# Initial single and double anchoring on randomly hydroxylated sites

Let each site of a large surface carry a hydroxyl with probability $h>0$, independently of the others, and let $z$ sites lie within reach of each site. A precursor that forms one bond, and a second one whenever a hydroxyl is within reach, then releases on average

$$
r = 2-(1-h)^z
$$

ligands, provided it is among the first few to anchor. This page derives the formula, states what "first few" means, and extracts the quantities that follow from it: the double-anchored fraction, the ligands kept and the mass gained.

## Premises and conventions

The precursor is TiCl₄ and the surface is hydroxylated silica. Two reactions are admitted:

$$
\equiv\!\mathrm{Si{-}OH} + \mathrm{TiCl_4} \rightarrow\ \equiv\!\mathrm{Si{-}O{-}TiCl_3} + \mathrm{HCl}
$$

$$
\equiv\!\mathrm{Si{-}O{-}TiCl_3} + \mathrm{HO{-}Si}\!\equiv\ \rightarrow (\equiv\!\mathrm{Si{-}O})_2\mathrm{TiCl_2} + \mathrm{HCl}
$$

The first is single anchoring. The two in sequence are double anchoring. Each Ti–O bond formed consumes one hydroxyl and releases one chloride ligand, which leaves as HCl. The model rests on these premises:

1. **Lattice.** There are $N$ sites. Each has exactly $z\ge 1$ distinct neighbours, not counting itself, and the relation is mutual: if $j$ is a neighbour of $i$, then $i$ is a neighbour of $j$. The lattice is periodic, so it has no edges. The number $z$ stays fixed when $N$ grows.
2. **Random hydroxyls.** Before the first precursor arrives, each site is hydroxylated with probability $h$, independently of all other sites. Hydroxyls do not move.
3. **Equal first attack.** A precursor strikes all sites with equal probability. On a usable hydroxyl it reacts with a probability $s>0$ that is the same for all of them. Elsewhere it leaves without reacting.
4. **Second bond.** After the first bond, the precursor reacts with one usable hydroxyl among the $z$ neighbours of its first site, if there is at least one. It does so before the next precursor anchors. It forms no third bond.
5. **No other reactions.** Released HCl leaves the surface and does not react with it.

All averages are taken per anchored precursor. Precursors that strike and leave are not counted.

## Step 1: which hydroxyl is attacked first

Let the surface hold $K\ge1$ hydroxyls. One strike hits a given hydroxyl and reacts there with probability $s/N$. It reacts somewhere with probability $sK/N$. Given that a reaction took place, the probability that it took place at the given hydroxyl is therefore

$$
\frac{s/N}{sK/N}=\frac1K .
$$

The first anchoring site is thus a uniform choice among the hydroxyls, and $s$ has dropped out. The task is now one of counting: what fraction of the hydroxyls has no hydroxylated neighbour?

## Step 2: counting isolated hydroxyls

Let $X_i=1$ if site $i$ is hydroxylated and $X_i=0$ if it is not. Call a hydroxyl *isolated* if none of its $z$ neighbours is hydroxylated. With $n(i)$ for the set of neighbours of $i$, the product

$$
Y_i = X_i\prod_{j\in n(i)}(1-X_j)
$$

equals 1 if site $i$ holds an isolated hydroxyl, and 0 otherwise. The $z+1$ factors belong to different sites and are independent by premise 2, so the mean of the product is the product of the means:

$$
\langle Y_i\rangle = h(1-h)^z .
$$

Write $q=(1-h)^z$. The numbers of hydroxyls and of isolated hydroxyls are

$$
K=\sum_i X_i,\qquad A=\sum_i Y_i,
$$

with means $\langle K\rangle = Nh$ and $\langle A\rangle = Nhq$.

The ratio of these means is $q$. What a precursor meets, however, is the ratio $A/K$ on one particular surface, so it remains to show that this ratio settles at $q$ when the surface is large.

**Fluctuation of $K$.** The $X_i$ are independent, each with variance $h(1-h)$. Hence $K/N$ has variance $h(1-h)/N$.

**Fluctuation of $A$.** The variance of $A$ is the sum of the covariances of $Y_i$ and $Y_l$ over all ordered pairs, including $i=l$. Two terms are independent, with zero covariance, unless the group "$i$ and its neighbours" shares a site with the group "$l$ and its neighbours". The first group has $z+1$ sites. Because the relation is mutual, each of them belongs to $z+1$ such groups. For given $i$ there are thus at most $(z+1)^2$ values of $l$ that contribute. A variable with values 0 and 1 has a variance of at most $1/4$, and by the Cauchy–Schwarz inequality the covariance of two such variables is at most $1/4$ in magnitude. Therefore

$$
\mathrm{Var}\!\left(\frac AN\right)\le\frac{(z+1)^2}{4N}.
$$

Both variances vanish as $N\to\infty$. By Chebyshev's inequality, the probability that $K/N$ differs from $h$, or $A/N$ from $hq$, by more than any chosen $\varepsilon>0$ tends to zero. Since $h>0$, the quotient follows:

$$
\frac AK \longrightarrow \frac{hq}{h}=(1-h)^z \qquad (N\to\infty).
$$

## Step 3: the first precursor

By step 1, the first precursor lands on an isolated hydroxyl with probability $A/K$. It then forms one bond and releases one ligand. With probability $1-A/K$ it lands on a hydroxyl that has at least one hydroxylated neighbour. By premise 4 it then forms two bonds and releases two ligands. Its mean release on the given surface is

$$
r_1 = 1\cdot\frac AK + 2\left(1-\frac AK\right)=2-\frac AK .
$$

With the limit from step 2,

$$
r_1\longrightarrow 2-(1-h)^z .
$$

The same limit holds for the average over all random surfaces with $K\ge1$. The ratio $A/K$ lies between 0 and 1, so surfaces whose ratio is far from $q$ contribute no more than their probability, which tends to zero. The excluded case $K=0$ has probability $(1-h)^N$, which also tends to zero.

## Step 4: the next few precursors

Each anchored precursor changes the surface for its successors. Suppose that it makes at most $c$ hydroxyls unusable, with $c\ge2$ fixed. These are the one or two it consumes and any others that its remaining ligands cover. Just before the $m$-th precursor anchors, let $K_m$ be the number of usable hydroxyls and $A_m$ the number of those without a usable neighbour. Steps 1 and 3 apply again, and the mean release of this precursor is $2-A_m/K_m$.

How far can $A_m/K_m$ have drifted from $A/K$?

- At most $c(m-1)$ hydroxyls have been lost, so $0\le K-K_m\le c(m-1)$.
- The loss of an isolated hydroxyl lowers the isolated count by 1. The loss of any other hydroxyl can isolate at most its $z$ neighbours. Each loss thus changes the count by at most $z$, and $|A_m-A|\le cz(m-1)$.

The difference of the two ratios splits into two parts:

$$
\frac{A_m}{K_m}-\frac AK=\frac{A_m-A}{K_m}+\frac{A\,(K-K_m)}{K\,K_m}.
$$

Since $A\le K$, the second part is at most $(K-K_m)/K_m$. Inserting both bounds gives, for $K>c(m-1)$,

$$
\left|\frac{A_m}{K_m}-\frac AK\right|\le B_m,\qquad B_m=\frac{c(z+1)(m-1)}{K-c(m-1)} .
$$

This holds for every sequence of earlier events. For fixed $m$ the bound tends to zero as $K$ grows. Each of the first $n$ precursors, with $n$ fixed, therefore has the same limiting mean release, and so has their average:

$$
\boxed{\,r=2-(1-h)^z\,}
$$

"First few" now has a definite meaning: the number of anchored precursors, multiplied by $c(z+1)$, is small compared with the number of hydroxyls.

## A second route: counting arrangements

The factor $(1-h)^z$ can be checked without the variances. Fix the number of hydroxyls at $K$. Under premise 2, every arrangement of $K$ hydroxyls has the same probability $h^K(1-h)^{N-K}$, so all arrangements are equally likely. Pick one hydroxyl. The other $K-1$ are spread evenly over the arrangements on the remaining $N-1$ sites. The picked one is isolated if they all avoid its $z$ neighbours, which has the probability

$$
q_N=\binom{N-1-z}{K-1}\bigg/\binom{N-1}{K-1}=\prod_{j=0}^{z-1}\frac{N-K-j}{N-1-j}.
$$

The product follows when the factorials are cancelled. Set $K=hN$ and let $N\to\infty$ at fixed $z$. Each of the $z$ factors tends to $1-h$, and $q_N\to(1-h)^z$, in agreement with step 2.

## What the formula contains

**Fractions.** A fraction $q=(1-h)^z$ of the first titanium atoms is held by one bond, and a fraction $1-q$ by two.

**Spread.** The number of ligands released by one precursor is 1 or 2. Its mean square is $q+4(1-q)$, so its variance is

$$
q+4(1-q)-(2-q)^2=q(1-q).
$$

**Hydroxyl balance.** Each released ligand corresponds to one consumed hydroxyl, so $r$ is also the number of hydroxyls consumed per titanium atom. Double anchoring accounts for $2(1-q)$ of these, which is a share

$$
f=\frac{2(1-q)}{2-q}
$$

of the consumed hydroxyls. This share is counted per hydroxyl, whereas $1-q$ is counted per titanium atom.

**Chlorine left on the surface.** TiCl₄ brings four chlorides, of which $r$ leave. The mean Cl/Ti ratio after anchoring is

$$
4-r=2+(1-h)^z .
$$

**Mass gain.** The surface gains one TiCl₄ and loses $r$ HCl per anchored precursor:

$$
\Delta m=m_{\mathrm{Ti}}+4m_{\mathrm{Cl}}-r\,(m_{\mathrm{H}}+m_{\mathrm{Cl}}).
$$

**Limits.** For $h\to0$ the release tends to 1, since neighbours become rare. For $h=1$ it is 2, since every neighbour site is hydroxylated. In between,

$$
\frac{\partial r}{\partial h}=z(1-h)^{z-1}>0\qquad(0<h<1),
$$

so the release rises steadily with the hydroxyl probability.

**Inversion.** Because the relation is monotonic, a mean release with $1<r\le2$ fixes the hydroxyl probability for given $z$:

$$
h=1-(2-r)^{1/z}.
$$

## Why the answer is not $1+zh$

A tempting shortcut adds the mean number of hydroxylated neighbours, $zh$, to the first bond. That counts neighbours, whereas the second bond depends on whether there is *at least one*. On a large surface, the probability that an attacked hydroxyl has $k$ hydroxylated neighbours is

$$
P_k=\binom zk h^k(1-h)^{z-k}.
$$

This follows from step 2 when $Y_i$ is replaced by the indicator of a hydroxyl with $k$ hydroxylated neighbours. That indicator involves the same $z+1$ sites, so the variance bound is unchanged. The second bond has the probability $\sum_{k\ge1}P_k=1-P_0$, and the shortcut exceeds it by

$$
zh-(1-P_0)=\sum_{k=1}^{z}(k-1)P_k .
$$

Each hydroxylated neighbour beyond the first is counted by the shortcut but gives no further bond. The expansion at small $h$ shows where the two part:

$$
r=1+zh-\frac{z(z-1)}2h^2+O(h^3).
$$

The shortcut is the first-order part. For $z\ge2$ the quadratic term lowers the result.

The expansion at small $h$ is illustrated by plotting the full mean release and its first-order part, the shortcut, against $h$ for an assumed number of neighbours $z$ = 4. The two curves start together and separate as $h$ grows. The shortcut crosses the limit of two ligands at $h$ = 0.25, whereas the full result bends over and stays below it.

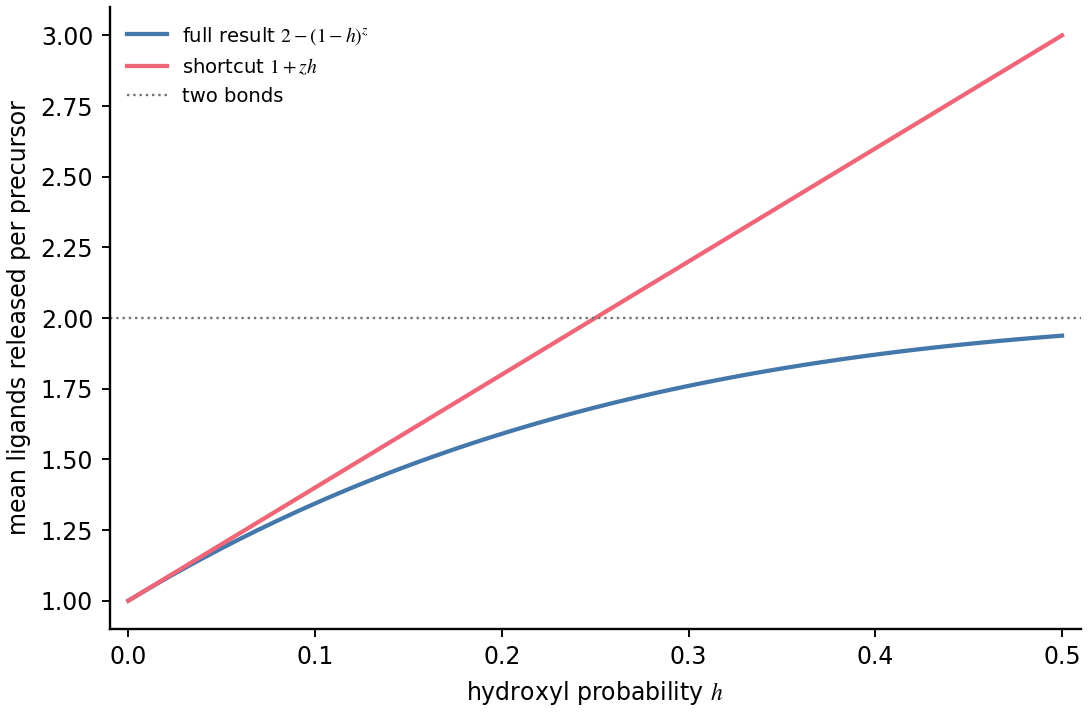

## When a neighbour may be out of position

Premise 4 can be relaxed. Let each hydroxylated neighbour be able to react with probability $w$, independently of the others, for instance because of its orientation. The ability is fixed for each ordered pair of first site and neighbour. A neighbour site then fails to offer a second bond in two ways: it has no hydroxyl, with probability $1-h$, or it has one that cannot react, with probability $h(1-w)$. The sum is

$$
(1-h)+h(1-w)=1-wh .
$$

All $z$ neighbour sites fail with probability $(1-wh)^z$. The variance bound of step 2 still holds, because terms from groups without a common site remain independent. The drift bound of step 4 holds too, because a lost hydroxyl can still affect no more than $z$ others. The mean release becomes

$$
r_w=2-(1-wh)^z .
$$

For $w=1$ this is the earlier result, and for $w=0$ it is 1. The release depends on $w$ and $h$ through their product, so a value of $r_w$ alone fixes $wh$ and not $h$.

## Numerical illustration: TiCl₄ on dehydroxylated silica

Take a model of silica dehydroxylated at 600 °C: a periodic square lattice with an assumed hydroxyl probability $h$ = 0.2 and an assumed number of neighbours within reach $z$ = 4. The pretreatment temperature enters through the assumed $h$ alone. Every neighbouring hydroxyl can react, so $w=1$.

The neighbourhoods of the attacked hydroxyls are distributed as follows.

| Hydroxylated neighbours $k$ | Probability $P_k$ | Ligands released |
|---|---|---|
| 0 | 0.4096 | 1 |
| 1 | 0.4096 | 2 |
| 2 | 0.1536 | 2 |
| 3 | 0.02560 | 2 |
| 4 | 0.001600 | 2 |

The first row is $q=(1-h)^z$ = 0.4096, the single-anchored fraction. The other rows add up to the double-anchored fraction $1-q$ = 0.5904, so more than half of the first titanium atoms are held by two bonds. The mean release is

$$
r=2-(1-h)^z
$$

= **1.590 ligands per anchored TiCl₄**. The shortcut $1+zh$ would give 1.800.

The mean Cl/Ti ratio left on the surface is 2.410, and double anchoring accounts for a share $f$ = 0.742 of the consumed hydroxyls. With atomic masses of 47.867 amu for Ti, 35.45 amu for Cl and 1.008 amu for H, the mean mass gain is 131.7 amu per anchored precursor.

To see how far "first few" reaches, assume a patch of $N$ = 1000000 sites that holds $K=hN$ = 2.00 × 10⁵ hydroxyls, and assume that each anchored precursor makes at most $c$ = 6 of them unusable. For precursor number $m$ = 10, the bound $B_m$ from step 4 is 0.0014. The mean release of this precursor thus differs by no more than that from the mean release of the first one on the same patch.